# Appendix: Surface potential of a molecular liquid from dipole and quadrupole densities

## 1. Premises and conventions

SI units are used. A planar interface separates a vapour from its liquid, and the $z$ axis points from the vapour into the liquid. The planes $z=z_v$ and $z=z_l$ lie deep in the bulk vapour and the bulk liquid. The quantity sought is the step $\Delta\phi=\phi_l-\phi_v$ of the mean electrostatic potential. The mean is taken over molecular configurations and over whole planes of constant $z$, including points inside molecules.

The derivation rests on four premises.

1. All charge belongs to neutral units of bounded size. Unit $m$ has an origin at $\mathbf r_m$ and carries charges $q_i$ at $\mathbf r_m+\mathbf s_{mi}$, with $\sum_i q_i=0$. A unit may be a molecule or a neutral part of one.
2. The averaged system is uniform along the interface, whose area is $A$.
3. Each bulk phase is homogeneous and isotropic. It contains $n$ units per volume, with $n=n_l$ in the liquid and $n=n_v$ in the vapour.
4. The mean electric field in the bulk vapour is zero.

The dipole moment of a unit is $\boldsymbol\mu_m=\sum_i q_i\mathbf s_{mi}$. Angle brackets around a sum over $m$ denote the average over configurations. Around a quantity of a single unit they denote its mean per unit in a bulk phase.

By premise 2 the mean potential depends on $z$ alone, so Poisson's equation becomes

$$\frac{d^2\phi}{dz^2}=-\frac{\rho(z)}{\varepsilon_0},\qquad
\rho(z)=\frac1A\Big\langle\sum_{m,i}q_i\,\delta(z-z_m-s_{mi,z})\Big\rangle. \tag{1}$$

## 2. Charge density in terms of dipoles and quadrupoles

Let $f(z)$ be a smooth function that vanishes outside a finite interval. Taylor's theorem with integral remainder gives, for any displacement $s$,

$$f(z_m+s)=f(z_m)+s\,f'(z_m)+s^2\int_0^1(1-\lambda)\,f''(z_m+\lambda s)\,d\lambda. \tag{2}$$

Set $s=s_{mi,z}$, multiply by $q_i$, sum over all charges, average and divide by $A$. The left side becomes $\int\rho f\,dz$. The first term on the right vanishes because each unit is neutral. The other two terms define the densities

$$P(z)=\frac1A\Big\langle\sum_m\mu_{m,z}\,\delta(z-z_m)\Big\rangle, \tag{3}$$

$$\mathcal Q(z)=\frac1A\Big\langle\sum_{m,i}q_i s_{mi,z}^2\int_0^1(1-\lambda)\,\delta(z-z_m-\lambda s_{mi,z})\,d\lambda\Big\rangle, \tag{4}$$

and the averaged identity reads

$$\int\rho f\,dz=\int P f'\,dz+\int\mathcal Q f''\,dz .$$

Integrate the first term on the right by parts once and the second twice. The boundary terms vanish with $f$. Since $f$ is arbitrary,

$$\rho=-\frac{dP}{dz}+\frac{d^2\mathcal Q}{dz^2}. \tag{5}$$

No series has been truncated. The density $\mathcal Q$ spreads the second moment of each charge along the line from the origin of the unit to that charge, and this spreading contains the contribution of all higher moments.

## 3. Bulk values

Let $g_m$ and $c_m$ be any quantities fixed by the internal configuration and orientation of unit $m$, with $c_m$ a bounded length. In a homogeneous phase the distribution of internal configurations and orientations is the same at every position. Displacing each contribution by $c_m$ therefore leaves its density unchanged:

$$\frac1A\Big\langle\sum_m g_m\,\delta(z-z_m-c_m)\Big\rangle=n\langle g\rangle\qquad\text{(bulk)}. \tag{6}$$

For the dipole density, $g=\mu_z$ and $c=0$. A rotation by 180° about an axis in the interface plane reverses $\mu_z$, while isotropy requires its mean to remain the same. Hence $\langle\mu_z\rangle=0$ and $P=0$ in both bulk phases.

For the quadrupole density, apply (6) at each value of $\lambda$. Since $\int_0^1(1-\lambda)\,d\lambda=1/2$, the bulk value is $\tfrac12 n\langle\sum_i q_i s_{i,z}^2\rangle$. Isotropy makes the corresponding means for $x$, $y$ and $z$ equal, and their sum is $\langle\sum_i q_i s_i^2\rangle$. Each is therefore one third of that sum, and

$$Q\equiv\mathcal Q_{\rm bulk}=\frac n6\Big\langle\sum_i q_i s_i^2\Big\rangle. \tag{7}$$

This $Q$ is built from the trace of the second moment. It has the dimension of charge per length.

## 4. Integration of Poisson's equation

With $E=-d\phi/dz$, equations (1) and (5) combine to

$$\frac{d}{dz}\left(\varepsilon_0E+P-\frac{d\mathcal Q}{dz}\right)=0 .$$

The bracket is thus independent of $z$. In the bulk vapour $E=0$ by premise 4, $P=0$ by isotropy, and $d\mathcal Q/dz=0$ by homogeneity. The bracket is therefore zero at every $z$, which gives

$$\frac{d\phi}{dz}=\frac1{\varepsilon_0}\left(P-\frac{d\mathcal Q}{dz}\right). \tag{8}$$

The right side also vanishes in the bulk liquid, so the potential is constant there and $\phi_l$ is well defined. Integration from $z_v$ to $z_l$ yields

$$\boxed{\;\phi_l-\phi_v=\frac1{\varepsilon_0}\int_{z_v}^{z_l}P(z)\,dz-\frac{Q_l-Q_v}{\varepsilon_0}\;} \tag{9}$$

The first term is the dipole term. The second is the quadrupole, or Bethe, term. The quadrupole term needs bulk quantities alone. Moments beyond the second do not enter, because $\mathcal Q$ contributes through its two bulk values and these contain second moments only.

## 5. Change of molecular origin

Move the origin of each unit to $\tilde{\mathbf r}_m=\mathbf r_m+\mathbf a_m$, where $\mathbf a_m$ is a bounded vector fixed by the configuration of the unit and turning with it. The charges stay in place, so $\tilde{\mathbf s}_{mi}=\mathbf s_{mi}-\mathbf a_m$. Neutrality leaves the dipole moment of the unit unchanged:

$$\tilde{\boldsymbol\mu}_m=\boldsymbol\mu_m-\mathbf a_m\sum_iq_i=\boldsymbol\mu_m .$$

The position to which this moment is assigned does change. The identity

$$\delta(z-z_m-a_{m,z})=\delta(z-z_m)-\frac{d}{dz}\int_0^1a_{m,z}\,\delta(z-z_m-\lambda a_{m,z})\,d\lambda$$

follows by integrating the derivative of the delta function with respect to $\lambda$. Multiplying by $\mu_{m,z}$, summing and averaging gives

$$\tilde P=P-\frac{dR}{dz},\qquad
R(z)=\frac1A\Big\langle\sum_m\mu_{m,z}a_{m,z}\int_0^1\delta(z-z_m-\lambda a_{m,z})\,d\lambda\Big\rangle. \tag{10}$$

By (6) and isotropy, the bulk value is $R=n\langle\boldsymbol\mu\cdot\mathbf a\rangle/3$. The dipole integral therefore changes by

$$\int_{z_v}^{z_l}\tilde P\,dz-\int_{z_v}^{z_l}P\,dz=-(R_l-R_v). \tag{11}$$

For the quadrupole term, expand the square and use neutrality:

$$\sum_iq_i|\mathbf s_i-\mathbf a|^2=\sum_iq_is_i^2-2\,\mathbf a\cdot\boldsymbol\mu .$$

Equation (7) then gives $\tilde Q=Q-n\langle\boldsymbol\mu\cdot\mathbf a\rangle/3=Q-R$ in each bulk phase. The term $-(Q_l-Q_v)$ changes by $+(R_l-R_v)$, which cancels (11). The total potential step is independent of the origin.

The separate terms change whenever $R_l\ne R_v$. If every unit has $\boldsymbol\mu_m=0$, then $R=0$ and $P=0$ for any choice of origin. In that case each term is separately independent of the origin, and the quadrupole term gives the whole step.

Equation (10) has a further consequence. If $P$ vanishes throughout the interface for one origin, $\tilde P$ can still differ from zero for another. 

## 6. Point-charge carbon dioxide

The model molecule is rigid, linear and symmetric. It carries a charge $q_{\rm C}>0$ on carbon and $-q_{\rm C}/2$ on each oxygen, at a distance $d$ from carbon. From here on, $n$ counts molecules per volume, and $\Delta n=n_l-n_v>0$.

**Whole molecule as the unit.** With carbon as origin, the two oxygen contributions to the dipole moment cancel in every orientation. Hence $P(z)=0$ throughout the interface, even where the molecules are aligned. The second moment is

$$\sum_iq_is_i^2=-2\,\frac{q_{\rm C}}2\,d^2=-q_{\rm C}d^2,$$

so $Q=-nq_{\rm C}d^2/6$, and equation (9) becomes

$$\boxed{\;\phi_l-\phi_v=\frac{\Delta n\,q_{\rm C}d^2}{6\varepsilon_0}\;} \tag{12}$$

The liquid has the higher mean potential. Neither the width of the interface nor the alignment of molecules within it enters.

**Half molecules as units.** The same charges can be grouped differently. Assign to each oxygen one half of the carbon charge. Each half molecule is neutral, and there are $2n$ of them per volume. Let $\mathbf e$ be the unit vector from carbon to the oxygen of the half considered, and place the origin of that half at the fraction $x$ of the bond, so that $\mathbf a=xd\,\mathbf e$ relative to carbon. The dipole moment of the half is $\boldsymbol\mu=-\tfrac12q_{\rm C}d\,\mathbf e$.

At $x=0$ both halves of a molecule share the carbon position as their origin. Their dipoles are opposite, so $P=0$. For general $x$, the bulk value of $R$ is

$$R=\frac{2n}{3}\left(-\frac{q_{\rm C}d}{2}\right)xd=-\frac{x\,n\,q_{\rm C}d^2}{3},$$

and (11) gives the dipole term

$$\frac1{\varepsilon_0}\int_{z_v}^{z_l}\tilde P\,dz=\frac{x\,\Delta n\,q_{\rm C}d^2}{3\varepsilon_0}. \tag{13}$$

The half carbon charge now lies at distance $xd$ from the origin and the oxygen charge at distance $(1-x)d$. Hence

$$\tilde Q=\frac{2n}{6}\,\frac{q_{\rm C}d^2}{2}\left[x^2-(1-x)^2\right]=\frac{(2x-1)\,n\,q_{\rm C}d^2}{6},$$

and the quadrupole term is

$$-\frac{\tilde Q_l-\tilde Q_v}{\varepsilon_0}=\frac{(1-2x)\,\Delta n\,q_{\rm C}d^2}{6\varepsilon_0}. \tag{14}$$

The sum of (13) and (14) is (12) for every $x$. At the bond midpoint, $x=1/2$, the quadrupole term vanishes and the dipole term supplies the entire step. The division into two terms is thus a matter of bookkeeping, while their sum is fixed by the charge density.

## 7. Direct integration for a sharp carbon profile

An explicit charge density confirms the sign and the factor $1/6$ in (12). Let the carbon density jump from $n_v$ to $n_l$ at $z=0$, and let the molecular axes be distributed isotropically for every carbon position. The uniform density $n_v$ carries no net charge, so the excess $\Delta n$ alone needs to be considered.

For an isotropic axis, $u=\cos\theta$ is uniformly distributed between $-1$ and $1$. An oxygen is displaced from its carbon by $du$ along $z$ (here $du$ is the product of $d$ and $u$). For $|z|<d$, the fraction of $u$ values for which the carbon of an oxygen at $z$ lies at positive $z$ is $(1+z/d)/2$. With two oxygens per molecule, the excess oxygen density is $\Delta n(1+z/d)$. The charge density is therefore

$$\rho(z)=\begin{cases}-\tfrac12\,\Delta n\,q_{\rm C}\,(1+z/d), & -d<z<0,\\[2pt] +\tfrac12\,\Delta n\,q_{\rm C}\,(1-z/d), & 0<z<d,\end{cases}$$

and zero outside this interval. Oxygens protruding towards the vapour make the vapour side negative. Integration of $\varepsilon_0\,dE/dz=\rho$ from the vapour gives

$$E(z)=-\frac{\Delta n\,q_{\rm C}}{4\varepsilon_0d}\,(d-|z|)^2,\qquad |z|<d. \tag{15}$$

The field has its largest magnitude at $z=0$, namely $\Delta n\,q_{\rm C}d/(4\varepsilon_0)$. The potential step is

$$-\int_{-d}^{d}E\,dz=\frac{\Delta n\,q_{\rm C}}{4\varepsilon_0d}\cdot\frac{2d^3}{3}=\frac{\Delta n\,q_{\rm C}d^2}{6\varepsilon_0},$$

in agreement with (12).

## 8. What the external field of a molecule leaves open

Add to each carbon a point charge $+\eta$, and surround it with a charge $-\eta$ spread uniformly over a sphere of radius $b$ centred on the carbon. By Gauss's law this addition produces no field outside the sphere. It nevertheless changes $\sum_iq_is_i^2$ by $-\eta b^2$. If the molecular densities are held fixed, (9) gives the additional step

$$\delta(\phi_l-\phi_v)=\frac{\Delta n\,\eta\,b^2}{6\varepsilon_0}. \tag{16}$$

Two charge models can thus have the same field outside such spheres and different surface potentials. The reason is that the plane average in (1) includes the interior of the molecules. The result (12) consequently belongs to the stated point-charge distribution.

## 9. Numerical illustration

Consider the model liquid of section 6 with the assumed parameters $q_{\rm C}=$ 0.7 $e$, $d=$ 0.12 nm, $n_l=$ 15 nm$^{-3}$ and $n_v=$ 0.5 nm$^{-3}$, where $e$ is the elementary charge.

With whole molecules as units, the bulk quadrupole densities are $Q_l=$ −0.0252 $e$/nm and $Q_v=$ −8.40 × 10⁻⁴ $e$/nm. Since $P=0$, the step follows from their difference:

$$\phi_l-\phi_v=-\frac{Q_l-Q_v}{\varepsilon_0}.$$

Its value is 0.441 V, with the liquid positive relative to the vapour. For half molecules as units, (13) and (14) divide the same step as follows.

| Origin of each half molecule | Dipole term (V) | Quadrupole term (V) | Sum (V) |
|---|---:|---:|---:|
| Carbon, $x=0$ | 0 | 0.441 | 0.441 |
| Bond midpoint, $x=1/2$ | 0.441 | 0 | 0.441 |
| Oxygen, $x=1$ | 0.882 | −0.441 | 0.441 |

If the carbon profile is sharp and the axes are isotropic, as in section 7, the largest field magnitude is 5.51 V/nm. The step of 0.441 V itself requires neither of these two assumptions about the interface.

Where does the potential rise when the carbon profile is sharp and the axes are isotropic? The plot shows $\phi(z)-\phi_v$ from integration of (15), with $q_{\rm C}=$ 0.7 $e$, $d=$ 0.12 nm, $n_l=$ 15 nm$^{-3}$ and $n_v=$ 0.5 nm$^{-3}$. The whole rise lies within one bond length $d$ on either side of the carbon edge at $z=0$, where the curve is steepest and half of the step has been reached.

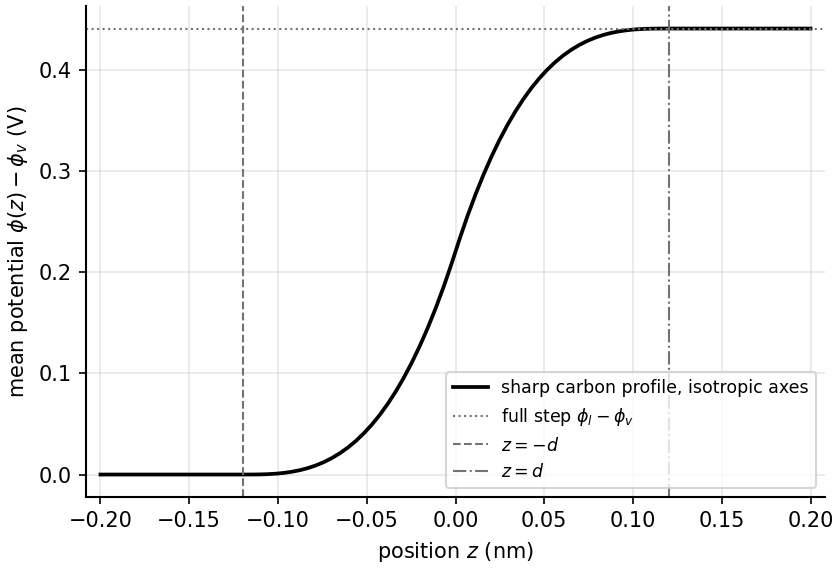

